## Upper bound on thermal boundary conductance with inelastic phonon transmission

### Conventions and statement

Two solids, side 1 and side 2, meet at a plane interface. Phonons carry all the heat across it. The interface is steady, stores no energy and receives no work. A phonon may change its frequency there, so that one phonon can be turned into several, or several into one.

The phonons that approach the interface from side $i$ have an equilibrium distribution at temperature $T_i$. They come from a body held at $T_i$, which absorbs whatever flows back to it. With $\Delta T=T_1-T_2>0$ and $J$ the net heat flux per area from side 1 to side 2, the conductance is
$$G=\lim_{\Delta T\to0}\frac{J}{\Delta T},$$
taken at a common temperature $T$. The temperatures in this definition are those of the incoming phonons. Two identical solids joined without any reflection therefore have a finite $G$.

In the gray description all phonons of side $i$ have one speed $v_i$ and an isotropic distribution. Let $u_i(T)$ be their thermal energy density when all directions are filled, without the zero-point part, and let $C_i=du_i/dT$ be the heat capacity per volume. The flux that side $i$ emits towards the interface is
$$q_i=\frac{u_iv_i}{4\pi}\int_0^{2\pi}d\varphi\int_0^{\pi/2}\cos\vartheta\,\sin\vartheta\,d\vartheta=\frac{u_iv_i}{4}.$$
Its derivative is the emission conductance
$$g_i=\frac{dq_i}{dT}=\frac{C_iv_i}{4}.$$

Suppose that the fraction of the excess energy flux which crosses the interface lies between 0 and 1 for each side. Energy conservation and the second law then give
$$G\le G_{\max}=\min(g_1,g_2)=\tfrac14\min(C_1v_1,C_2v_2).\tag{1}$$
The bound is reached when the side with the smaller $g_i$ has unit transmittance. If the outgoing energy instead keeps no memory of the side it came from, the result is the inelastic diffuse conductance
$$G_{\rm d}=\frac{g_1g_2}{g_1+g_2}=\frac14\,\frac{C_1v_1\,C_2v_2}{C_1v_1+C_2v_2}.\tag{2}$$

### Derivation I: balance of transmittances

Write $T_i=T+\delta_i$ with small $\delta_i$. The incoming flux from side $i$ exceeds its value at $T$ by $g_i\delta_i$. In linear response a fraction $\tau_{12}$ of the excess from side 1 leaves into side 2, and the fraction $1-\tau_{12}$ returns. The fraction $\tau_{21}$ is defined likewise for side 2. These fractions count energy, not phonons, so they remain defined when frequencies change.

The net flux is the incoming flux of side 1 minus the outgoing flux into side 1:
$$J=g_1\delta_1-\left[(1-\tau_{12})g_1\delta_1+\tau_{21}g_2\delta_2\right]=\tau_{12}g_1\delta_1-\tau_{21}g_2\delta_2.$$

The entropy of the two bodies grows at the rate $J(1/T_2-1/T_1)$ per area. To leading order the second law therefore requires
$$J\,(\delta_1-\delta_2)\ge0$$
for every choice of $\delta_1$ and $\delta_2$. The factor $\delta_1-\delta_2$ changes sign at $\delta_1=\delta_2$. Since $J$ is continuous, it has to vanish there for any common value of the two. Hence
$$\tau_{12}g_1=\tau_{21}g_2.\tag{3}$$
Inserting this into $J$ gives $J=\tau_{12}g_1(\delta_1-\delta_2)$, so that
$$G=\tau_{12}g_1=\tau_{21}g_2.$$

Because $\tau_{12}\le1$, $G$ cannot exceed $g_1$. Because $\tau_{21}\le1$, it cannot exceed $g_2$. Both statements together are the bound (1).

The bound is attained within these premises. For $g_1\le g_2$ take $\tau_{12}=1$ and $\tau_{21}=g_1/g_2$. Both lie between 0 and 1, both satisfy (3), and they give $G=g_1$. For $g_2<g_1$ the labels are exchanged. Unit transmittance in both directions is compatible with (3) if and only if $g_1=g_2$.

For the diffuse case, loss of memory means that energy from either side has the same probability of leaving into side 2. Energy from side 1 does so with probability $\tau_{12}$, and energy from side 2 with probability $1-\tau_{21}$. Setting $\tau_{12}=1-\tau_{21}$ in (3) yields
$$\tau_{12}=\frac{g_2}{g_1+g_2},\qquad G=\tau_{12}g_1=\frac{g_1g_2}{g_1+g_2},$$
which is (2). With $g_<$ and $g_>$ for the smaller and the larger emission conductance,
$$\frac{G_{\rm d}}{G_{\max}}=\frac{g_>}{g_<+g_>},$$
so the diffuse conductance lies between one half of the bound and the bound itself.

### Derivation II: entropy of the outgoing streams

This route uses no transmittances. It compares the entropy that the phonons bring to the interface with the entropy that they carry away.

**Entropy of a thermal stream.** The entropy density $\sigma_i$ of the phonons obeys $d\sigma_i=du_i/T$ at fixed volume. The entropy flux of a thermal stream is $v_i\sigma_i/4$, by the same angular integral as for energy. Written as a function $S_i(q)$ of the energy flux $q$, it has the derivatives
$$S_i'=\frac1T,\qquad S_i''=-\frac{1}{T^2g_i}.$$

**Largest entropy of an outgoing stream.** Reversing the normal component of the wavevector maps the outgoing modes of side $i$ one to one onto its incoming modes. A mode with mean occupation $n$ has at most the entropy
$$s(n)=k_B\left[(1+n)\ln(1+n)-n\ln n\right].$$
Energy flux and entropy flux weight each mode with the same normal velocity. Maximising the entropy flux at fixed energy flux therefore gives
$$\frac{ds}{dn}=k_B\ln\frac{1+n}{n}=\frac{\hbar\omega}{T^{\rm out}},$$
which is the Bose–Einstein distribution at some temperature $T^{\rm out}$. Since $s(n)$ is concave, this is a maximum. An outgoing stream with energy flux $e_i$ thus carries at most the entropy flux $S_i(e_i)$. Correlations between the two outgoing streams can only lower their joint entropy, by subadditivity.

**Entropy balance.** Energy conservation fixes $e_1=q_1-J$ and $e_2=q_2+J$. The largest possible entropy production per area is
$$\Sigma=S_1(q_1-J)-S_1(q_1)+S_2(q_2+J)-S_2(q_2).$$
Expansion to second order in the small quantities $J$ and $\Delta T$ gives
$$\Sigma=\frac{1}{T^2}\left[J\,\Delta T-\frac{J^2}{2}\left(\frac1{g_1}+\frac1{g_2}\right)\right].\tag{4}$$
The second law requires $\Sigma\ge0$, hence
$$0\le J\le\frac{2g_1g_2}{g_1+g_2}\,\Delta T=2G_{\rm d}\,\Delta T.\tag{5}$$

**The diffuse result.** The maximum of (4) lies at $J=G_{\rm d}\Delta T$. The inelastic diffuse conductance (2) is therefore the one that allows the largest entropy production for given incoming streams.

**The bound.** Assign to each outgoing stream the temperature at which a thermal stream would have its energy flux. To first order,
$$T_1^{\rm out}=T_1-\frac{J}{g_1},\qquad T_2^{\rm out}=T_2+\frac{J}{g_2}.\tag{6}$$
At $J=G_{\rm d}\Delta T$ the two are equal. The upper end of (5), in contrast, makes one outgoing stream colder than both incoming streams or hotter than both, unless $g_1=g_2$. The further premise of this route is that the interface produces no such stream:
$$T_1^{\rm out}\ge T_2,\qquad T_2^{\rm out}\le T_1.$$
With (6) these conditions read $J\le g_1\Delta T$ and $J\le g_2\Delta T$, which is again (1).

It remains to show that the entropy balance admits the bound. Inserting $J=g_<\Delta T$ into (4) gives
$$\Sigma=\frac{g_<(\Delta T)^2}{2T^2}\left(1-\frac{g_<}{g_>}\right)\ge0.$$
The bound is thus compatible with the second law. If $g_1=g_2$, the largest possible entropy production vanishes to this order, so an interface that reaches the bound is then reversible to second order in $\Delta T$.

### What each route assumes

Both routes assume a steady interface without storage or work, heat carried by phonons, thermal incoming streams and a small $\Delta T$. The gray description serves to write $g_i=C_iv_i/4$.

- **Derivation I** assumes that the excess fluxes respond linearly and that the transmittances lie between 0 and 1. It applies the second law to the two bodies. It needs neither the spectrum nor the entropy of the outgoing phonons.
- **Derivation II** assumes the entropy of a phonon gas and the one-to-one correspondence of incoming and outgoing modes. It applies the second law to the streams. Its additional premise is that the outgoing temperatures stay within the interval from $T_2$ to $T_1$.

The additional premises agree. The transmittances of derivation I turn (6) into
$$T_1^{\rm out}=(1-\tau_{12})T_1+\tau_{12}T_2,\qquad T_2^{\rm out}=\tau_{21}T_1+(1-\tau_{21})T_2.$$
The outgoing temperatures stay within the interval exactly when both transmittances lie between 0 and 1. Without this premise, energy conservation and the entropy balance leave the weaker limit $2G_{\rm d}$, which exceeds $G_{\max}$ by the factor $2g_>/(g_<+g_>)$, a number between 1 and 2.

### Application to a Pb/diamond model from 100 to 300 K

Let side 1 be Pb and side 2 diamond, each with a Debye spectrum of three branches with equal speed. The density of modes is $D_i(\omega)=3\omega^2/(2\pi^2v_i^3)$ up to a cutoff $\omega_i=k_B\Theta_i/\hbar$. Counting $3n_i$ modes for $n_i$ atoms per volume gives
$$v_i=\frac{k_B\Theta_i}{\hbar\,(6\pi^2n_i)^{1/3}},$$
$$C_i=9n_ik_B\left(\frac{T}{\Theta_i}\right)^3\int_0^{\Theta_i/T}\frac{x^4e^x}{(e^x-1)^2}\,dx.$$

The Debye temperatures are compiled values: 105 K for Pb (listed by Wikipedia) and 2250 K for diamond (listed by M. Råsander, 2015). They are held constant over the temperature range. The atomic densities are assumed parameters of the model, 3.3 × 10²² cm⁻³ for side 1 and 1.8 × 10²³ cm⁻³ for side 2. The resulting speeds are 1100 m/s and 1.34 × 10⁴ m/s. All conductances below belong to this model.

For comparison, let each phonon keep its frequency. Derivation I then holds at each frequency separately, with the spectral emission conductance
$$\frac{v_iD_i}{4}\,\hbar\omega\,\frac{\partial n}{\partial T}=\frac{3\omega^2}{8\pi^2v_i^2}\,\hbar\omega\,\frac{\partial n}{\partial T}$$
in place of $g_i$, where $n$ is now the Bose–Einstein occupation. Below $\omega_1$ the faster side 2 has the smaller value, and above $\omega_1$ side 1 emits nothing. Integration up to $\omega_1$ gives the elastic bound
$$G_{\rm el}=\left(\frac{v_1}{v_2}\right)^2g_1.$$

All conductances in the table are in MW m⁻² K⁻¹.

| $T$ (K) | $g_1$ (Pb) | $g_2$ (diamond) | $G_{\max}$ | $G_{\rm d}$ | $G_{\rm el}$ |
|---|---|---|---|---|---|
| 100 | 356 | 171 | 171 | 115 | 2.40 |
| 150 | 367 | 576 | 367 | 224 | 2.47 |
| 200 | 371 | 1350 | 371 | 291 | 2.50 |
| 300 | 373 | 4050 | 373 | 342 | 2.52 |

The limiting side changes within the range. At 100 K diamond has the smaller emission conductance, and at 150 K Pb has it. By continuity the two are equal at some temperature in between, where $G_{\rm d}=G_{\max}/2$.

Temperature varies from 100 to 300 K in the plot of $g_1$, $g_2$, $G_{\rm d}$ and $G_{\rm el}$, with the Debye temperatures fixed at 105 K for Pb and 2250 K for diamond and the atomic densities at 3.3 × 10²² cm⁻³ and 1.8 × 10²³ cm⁻³. The inelastic bound $G_{\max}$ is the lower of the curves $g_1$ and $g_2$ at each temperature: it follows the steep rise of $g_2$ up to the crossing and the nearly flat $g_1$ beyond it. The diffuse conductance stays below this bound and approaches it towards the upper end of the range, while the elastic bound lies far below both.

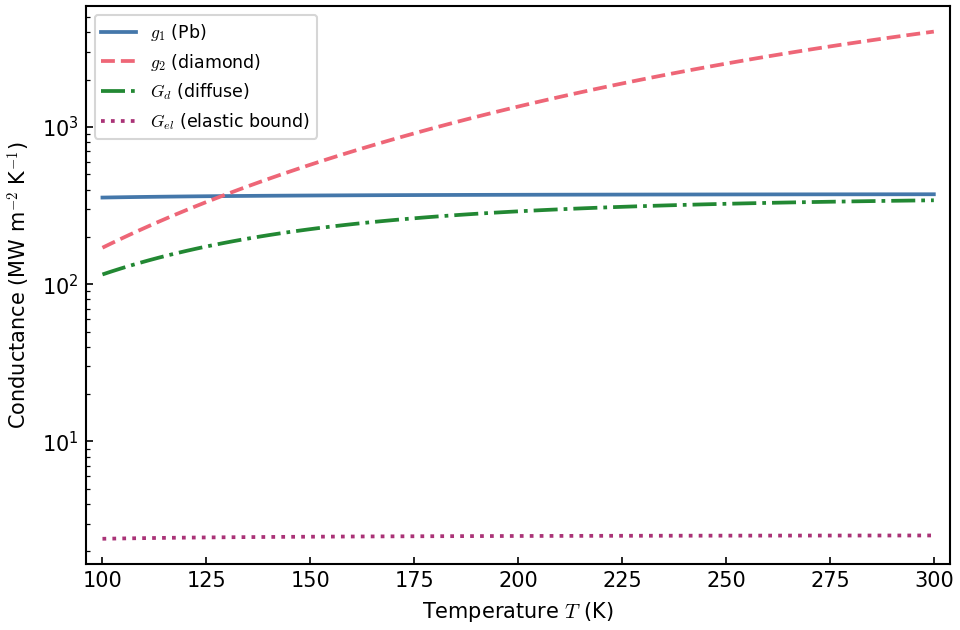

The heat capacity of each mode rises with temperature towards $k_B$, so $g_1$ stays below $3n_1k_Bv_1/4$, which is 376 MW m⁻² K⁻¹. At 150 K $g_2$ already exceeds this value, and it rises further with temperature. Pb therefore sets the bound at every temperature from 150 K upwards.

The total emitted fluxes do not decide which side limits the linear conductance. They follow from
$$q_i=\frac{9n_ik_BTv_i}{4}\left(\frac{T}{\Theta_i}\right)^3\int_0^{\Theta_i/T}\frac{x^3}{e^x-1}\,dx.$$
At 150 K this gives 42.9 GW m⁻² for Pb and 21.6 GW m⁻² for diamond. Diamond emits the smaller total flux, yet Pb has the smaller $g_i$ and sets the bound.

At 300 K the inelastic bound is 148 times the elastic one, a ratio equal to $(v_2/v_1)^2$. The diffuse conductance there is 0.915 of the inelastic bound. From 100 to 300 K the inelastic bound grows by a factor of 2.19, and the elastic bound by a factor of 1.050. The elastic bound is proportional to $g_1$ at both temperatures. The inelastic bound equals $g_1$ at 300 K but the smaller $g_2$ at 100 K, and therefore grows by the larger factor.